# Intrinsic $k_z$ broadening from final-state damping

Inside the solid, the damped final state of a photoelectron has no sharp wave number normal to the surface. This appendix derives the resulting weight of initial states in $k_z$, its width $1/\lambda$, and the passage of the spectrum to the one-dimensional density of states.

## 1. Premises and conventions

The solid fills $z>0$, where $z$ is the depth below the surface, and the vacuum fills $z<0$. Wave numbers $k$ and $K$ normal to the surface are counted positive towards the vacuum. Emission is along the surface normal, so the parallel wave vector is zero. The premises are these.

1. **Final state.** Inside the solid the final state is one plane wave in the uniform complex potential $-V_0-iV_i$, with $V_0,V_i>0$ and the free-electron mass $m$. Its kinetic energy in vacuum is $\mathcal E$.
2. **Initial band.** The crystal is a stack of equivalent layers with spacing $d$. Each layer $n=0,1,2,\dots$ contributes one function $\chi_n$, periodic in the plane. These functions are orthonormal, and $\chi_n$ is $\chi_0$ displaced by $n\mathbf t$, where $\mathbf t$ is a lattice vector with normal component $d$. The band energy is $E(k)$, with period $2\pi/d$.
3. **Bulk spectral function.** The layers have the spectral function of the infinite crystal. Surface states and the interference of a Bloch wave with its reflection at the surface are thereby left out. The band is occupied, and its holes have infinite lifetime until Section 6 introduces a line shape.
4. **Light.** The vector potential $\mathbf A$ is uniform over the solid, and the coupling is proportional to $\mathbf A\cdot\mathbf p$.
5. **Scan.** The initial energy $E$ is scanned by changing the photon energy at fixed $\mathcal E$ and fixed $\mathbf A$. The final state is then the same throughout a spectrum.

The damped-wave form is used over the full extent of every $\chi_n$. Constant prefactors of the golden rule are dropped.

## 2. The damped final state

The photoemission final state is the complex conjugate of a wave $\varphi$ that enters the solid from the vacuum. Inside the solid write $\varphi(z)=e^{i\kappa z}$. The Schrödinger equation with the potential of premise 1 gives

$$\frac{\hbar^2\kappa^2}{2m}=\mathcal E+V_0+iV_i. \tag{1}$$

The root that decays into the solid has a positive imaginary part. Set

$$\kappa=K+i\gamma,\qquad \gamma=\frac{1}{2\lambda}, \tag{2}$$

so that $\varphi(z)=e^{iKz}e^{-z/(2\lambda)}$ and $|\varphi|^2=e^{-z/\lambda}$. The length $\lambda$ is therefore the decay length of the probability, and the amplitude decays over $2\lambda$.

Since $\kappa^2=K^2-\gamma^2+2iK\gamma$, the real and imaginary parts of (1) are

$$\frac{\hbar^2}{2m}\left(K^2-\frac{1}{4\lambda^2}\right)=\mathcal E+V_0,\qquad \frac{\hbar^2K}{2m\lambda}=V_i. \tag{3}$$

The second relation gives

$$\lambda=\frac{\hbar^2K}{2mV_i}. \tag{4}$$

To express this by a lifetime, consider a wave of real wave number $K$ in the same potential. Its energy has the imaginary part $-V_i$, so its probability decays in time as $e^{-2V_it/\hbar}$. Writing this as $e^{-\Gamma_ft/\hbar}$ defines

$$\Gamma_f=2V_i. \tag{5}$$

With the velocity $v_f=\hbar K/m$, equation (4) becomes

$$\lambda=\frac{\hbar v_f}{\Gamma_f}. \tag{6}$$

The decay length is the velocity times the lifetime $\hbar/\Gamma_f$.

## 3. Coherent sum over layers

Because the final state is $\varphi^*$, the amplitude for emission from layer $n$ is

$$M_n=\int \varphi(z)\,(\mathbf A\cdot\mathbf p)\,\chi_n(\mathbf r)\,d^3r. \tag{7}$$

Shift the integration variable by $n\mathbf t$. The function $\varphi$ has no dependence on the parallel coordinates, so the parallel part of $\mathbf t$ adds no phase. The normal part multiplies $\varphi$ by $e^{(iK-\gamma)nd}$. Hence

$$M_n=m_0\,e^{(iK-\gamma)nd}, \tag{8}$$

where $m_0$ is the amplitude of the top layer and does not depend on the initial wave number.

A Bloch wave with wave number $k$ towards the vacuum has the layer amplitudes $e^{-iknd}$. By premise 3 the spectral function between layers $n$ and $n'$ is

$$A_{nn'}(E)=\frac{d}{2\pi}\int_{-\pi/d}^{\pi/d}e^{-ik(n-n')d}\,\delta\big(E-E(k)\big)\,dk. \tag{9}$$

The golden rule gives $I(E)=\sum_{nn'}M_nA_{nn'}M_{n'}^*$. Inserting (8) and (9) turns the double sum into a squared modulus:

$$I(E)=|m_0|^2\,\frac{d}{2\pi}\int_{-\pi/d}^{\pi/d}\left|\sum_{n=0}^{\infty}e^{[i(K-k)-\gamma]nd}\right|^2\delta\big(E-E(k)\big)\,dk. \tag{10}$$

Introduce the damping per layer,

$$g=\gamma d=\frac{d}{2\lambda},\qquad \rho=e^{-g}. \tag{11}$$

Since $\rho<1$, the geometric series converges, and

$$\left|\sum_{n=0}^{\infty}e^{[i(K-k)-\gamma]nd}\right|^2=\frac{1}{1-2\rho\cos[(k-K)d]+\rho^2}. \tag{12}$$

Define the function

$$P(\theta)=\frac{1-\rho^2}{1-2\rho\cos\theta+\rho^2}=\frac{\sinh g}{\cosh g-\cos\theta}, \tag{13}$$

where the second form follows on dividing numerator and denominator by $2\rho$. Its Fourier series is

$$P(\theta)=\sum_{j=-\infty}^{\infty}\rho^{|j|}e^{ij\theta}, \tag{14}$$

as summing the two geometric series for $j\ge0$ and $j<0$ confirms. The mean of $P$ over a period is its $j=0$ coefficient, which is 1. The weight

$$w(k-K)=\frac{d}{2\pi}P\big((k-K)d\big) \tag{15}$$

is thus normalised to 1 over one zone. The intensity takes the form

$$I(E)=\frac{|m_0|^2}{1-e^{-d/\lambda}}\,S(E),\qquad S(E)=\int_{-\pi/d}^{\pi/d}w(k-K)\,\delta\big(E-E(k)\big)\,dk. \tag{16}$$

The prefactor is $|m_0|^2\sum_n e^{-nd/\lambda}$, the sum of the emission probabilities of the separate layers. The function $S(E)$ has unit area.

## 4. The Lorentzian and its width

The weight $w$ is a Lorentzian repeated with the period of the zone. To prove this, take the normalised Lorentzian

$$L(q)=\frac{1}{\pi}\,\frac{\gamma}{q^2+\gamma^2}. \tag{17}$$

Direct integration gives $\int_{-\infty}^{\infty}e^{-\gamma|s|}e^{-iqs}\,ds=2\gamma/(q^2+\gamma^2)=2\pi L(q)$. Fourier inversion then yields

$$\int_{-\infty}^{\infty}L(q)\,e^{-iqs}\,dq=e^{-\gamma|s|}. \tag{18}$$

Now form $\sum_G L(q-G)$ with $G$ running over the integer multiples of $2\pi/d$. Its Fourier coefficient of order $j$ is an integral over one zone. The sum over $G$ extends that integral to the whole line, because $e^{-ijqd}$ is unchanged when $q$ shifts by $G$. With (18) at $s=jd$ the coefficient is $(d/2\pi)e^{-g|j|}$, which is the coefficient of $w$ by (14) and (15). Therefore

$$w(k-K)=\sum_G\frac{1}{\pi}\,\frac{\gamma}{(k-K-G)^2+\gamma^2}. \tag{19}$$

Each term falls to half its maximum at a distance $\gamma$ from its centre. Its full width at half maximum is

$$\Delta k_z=2\gamma=\frac{1}{\lambda}=\frac{\Gamma_f}{\hbar v_f}=\frac{2mV_i}{\hbar^2K}. \tag{20}$$

This is the intrinsic $k_z$ broadening. In the extended zone the weight is a single Lorentzian; reduction to one zone superposes its tails.

The superposition changes the width of $w$ itself. From (13), half of the maximum $P(0)$ is reached where $\cosh g-\cos\theta=2(\cosh g-1)$. The full width of $w$ is thus

$$\Delta k_w=\frac{2}{d}\arccos(2-\cosh g),\qquad \cosh g\le3. \tag{21}$$

For $g\to0$ it tends to $2g/d=1/\lambda$. For $\cosh g>3$ the weight exceeds half of its maximum throughout the zone. Since the ratio of $1/\lambda$ to the period $2\pi/d$ is

$$\frac{1/\lambda}{2\pi/d}=\frac{g}{\pi}, \tag{22}$$

this happens once $1/\lambda$ exceeds 0.561 of the period.

## 5. Loss of dispersion

Expand the band as $E(k)=\sum_j\varepsilon_je^{ijkd}$. The mean energy of the spectrum follows from (14) and (16) by orthogonality of the exponentials:

$$\langle E\rangle=\int E\,S(E)\,dE=\sum_j\varepsilon_j\,e^{-|j|d/(2\lambda)}\,e^{ijKd}. \tag{23}$$

A scan of $K$ at fixed $\lambda$ therefore shows the $j$th harmonic of the band reduced by $e^{-|j|d/(2\lambda)}$. For $\lambda/d\to0$ the mean energy becomes $\varepsilon_0$, independent of $K$.

## 6. The density-of-states limit

At an energy where the roots $k_i$ of $E(k_i)=E$ have nonzero slope $E'(k_i)$, the delta function in (16) gives

$$S(E)=\frac{d}{2\pi}\sum_i\frac{P\big((k_i-K)d\big)}{|E'(k_i)|},\qquad D(E)=\frac{d}{2\pi}\sum_i\frac{1}{|E'(k_i)|}. \tag{24}$$

Here $D(E)$ is the one-dimensional density of states per layer at zero parallel wave vector, for the one band considered.

By (13), $P$ lies between $\tanh(g/2)$ and $\coth(g/2)$. Its largest excess over 1 is $\coth(g/2)-1=2\rho/(1-\rho)$. Its largest deficit is $1-\tanh(g/2)=2\rho/(1+\rho)$, which is smaller. Applying this to every term of (24) gives

$$|S(E)-D(E)|\le\frac{2}{e^{d/(2\lambda)}-1}\,D(E). \tag{25}$$

Hence $S\to D$ as $\lambda/d\to0$, for any band that meets the premises. When $1/\lambda$ equals the period $2\pi/d$, $g=\pi$ and the relative difference is at most 0.0903. The approach to the density of states is thus exponential in $d/\lambda$.

Band extrema with nonzero curvature give inverse-square-root singularities in $D$. Near an extremum $k_0$ with energy $E_c$ and nonzero curvature $E''$, the two roots on the side of allowed energies have $|E'|\simeq\sqrt{2|E''||E-E_c|}$. Their contribution is

$$S(E)\simeq P\big((k_0-K)d\big)\,\frac{d}{\pi\sqrt{2|E''||E-E_c|}}. \tag{26}$$

The same expression with $P=1$ gives the contribution to $D$. Since $P>0$ at finite $\lambda$, the edge singularity is present in $S$ as well. For $g\to0$ its coefficient vanishes unless $K$ coincides with $k_0$ up to a $G$. For $g\to\infty$ it reaches its density-of-states value. The energies of these singularities do not depend on $K$.

A hole line shape $h(E)\ge0$ of unit area, equal for all $k$, replaces $S$ and $D$ by their convolutions with $h$. Convolving (25) with $h$ shows that the same bound holds for the broadened spectra, whose edge peaks are finite if $h$ is bounded.

## 7. When the direct-transition peak disappears

The cosine band makes the crossover explicit. Let

$$E(k)=E_0-\frac{W}{2}\cos kd,\qquad x=\frac{E-E_0}{W/2}, \tag{27}$$

with bandwidth $W$, and choose $K$ so that $Kd=\pi/2$ up to a multiple of $2\pi$. The direct transition at $k=K$ then lies at $x=0$, midway between the edges.

For $|x|<1$ the two roots are $kd=\pm\theta$ with $\cos\theta=-x$ and $\sin\theta=\sqrt{1-x^2}$. Both have $|E'|=(Wd/2)\sqrt{1-x^2}$. The sum of their weights is

$$P\left(\theta-\frac{\pi}{2}\right)+P\left(-\theta-\frac{\pi}{2}\right)=\frac{\sinh g}{\cosh g-\sin\theta}+\frac{\sinh g}{\cosh g+\sin\theta}=\frac{2\sinh g\cosh g}{\sinh^2g+x^2}, \tag{28}$$

where $\cosh^2g-\sin^2\theta=\sinh^2g+x^2$ was used. Equation (24) becomes

$$S(E)=\frac{\sinh g\cosh g}{\sinh^2g+x^2}\,D(E),\qquad D(E)=\frac{2}{\pi W\sqrt{1-x^2}}. \tag{29}$$

To find the maxima of $S$, put $u=x^2$ and differentiate the logarithm:

$$\frac{d\ln S}{du}=-\frac{1}{\sinh^2g+u}+\frac{1}{2(1-u)}. \tag{30}$$

The derivative vanishes at $u=(2-\sinh^2g)/3$. There are two cases.

- If $\sinh^2g<2$, $S$ has a local maximum at $x=0$, falls to minima at $x^2=(2-\sinh^2g)/3$, and rises from there to the edges.
- If $\sinh^2g\ge2$, $S$ rises from $x=0$ to both edges, and no direct-transition peak remains.

The boundary is $g_c=\ln(\sqrt2+\sqrt3)$. By (22) the central peak is lost when $1/\lambda$ reaches 0.365 of the period. This threshold belongs to the cosine band with $K$ at the stated position and no hole broadening.

The transfer of weight to the edges is measured by the fraction $F$ of the spectrum in the middle half of the band, $|x|\le1/2$. Substitute $x=\sin\alpha$ in (29), with $dE=(W/2)\,dx$:

$$F=\frac{1}{\pi}\int_{-\pi/6}^{\pi/6}\frac{\sinh g\cosh g}{\sinh^2g+\sin^2\alpha}\,d\alpha=\frac{2}{\pi}\arctan\left(\frac{\coth g}{\sqrt3}\right). \tag{31}$$

The antiderivative is $\arctan(\coth g\,\tan\alpha)$, as differentiation shows. For $g\to0$, $F\to1$; for $g\to\infty$, $F\to1/3$, the density-of-states value.

## 8. Numerical illustration: Bi₂Se₃ along $c$

The compiled lattice constant of Bi₂Se₃ is $c=$ 28.636 Å (Luo 2012, temperature not stated), and its compiled space group is number 166 (Park 2016). This group has a rhombohedral lattice. In hexagonal axes it contains the translation $(2/3,1/3,1/3)$, whose normal component is $c/3$. A reciprocal vector $(0,0,l)$ must satisfy $e^{2\pi il/3}=1$, so $l$ is a multiple of 3. At zero parallel wave vector the layer spacing and the period are therefore

$$d=\frac{c}{3},\qquad \frac{2\pi}{d}=\frac{6\pi}{c}.$$

Their values are $d=$ 9.55 Å and $2\pi/d=$ 0.658 Å⁻¹.

The final wave number is set to $K=$ 4.25 $\times\,2\pi/d$ $=$ 2.80 Å⁻¹, which meets the condition of Section 7. The model assumes an inner potential $V_0=$ 10 eV and a cosine band along $c$. Two assumed absorptive potentials are compared, $V_i=$ 1 eV and $V_i=$ 5 eV. The kinetic energy follows from (3), and the other entries from (4), (11), (20), (22), (25), (29) and (31).

| Quantity | Weak damping | Strong damping |
|---|---:|---:|
| $V_i$ (eV) | 1 | 5 |
| Kinetic energy $\mathcal E$ (eV) | 19.8 | 19.6 |
| Decay length $\lambda$ (Å) | 10.7 | 2.13 |
| Lorentzian width $1/\lambda$ (Å⁻¹) | 0.0938 | 0.469 |
| Width divided by the period | 0.143 | 0.713 |
| Reduction of the first harmonic, $\rho$ | 0.639 | 0.107 |
| Bound (25) on the relative difference | 3.54 | 0.239 |
| $S/D$ at the band centre | 2.38 | 1.02 |
| Fraction $F$ in the middle half | 0.600 | 0.340 |

With weak damping $\sinh^2g=$ 0.214 is below 2, and the spectrum keeps a direct-transition peak at the band centre. With strong damping $\sinh^2g=$ 21.5 is above 2, and the spectrum rises from the centre to both band extrema. Its fraction $F$ is then 0.340, against $1/3$ for the density of states. These results are those of the model with the lattice period of Bi₂Se₃.

The direct-transition peak at the band centre is clear for weak damping and gone at the threshold $\sinh^2g=2$, while the spectrum for strong damping nearly coincides with the density of states. The curves show (29), multiplied by $W$, against $x$ at fixed $K=$ 2.80 Å⁻¹ and without hole broadening; weak and strong damping are $V_i=$ 1 eV and $V_i=$ 5 eV. The plotted range stops short of the singularities at $x=\pm1$.

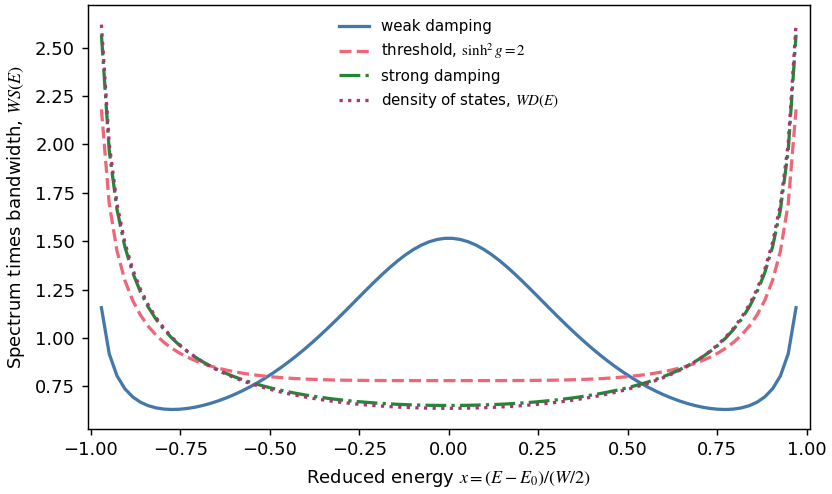

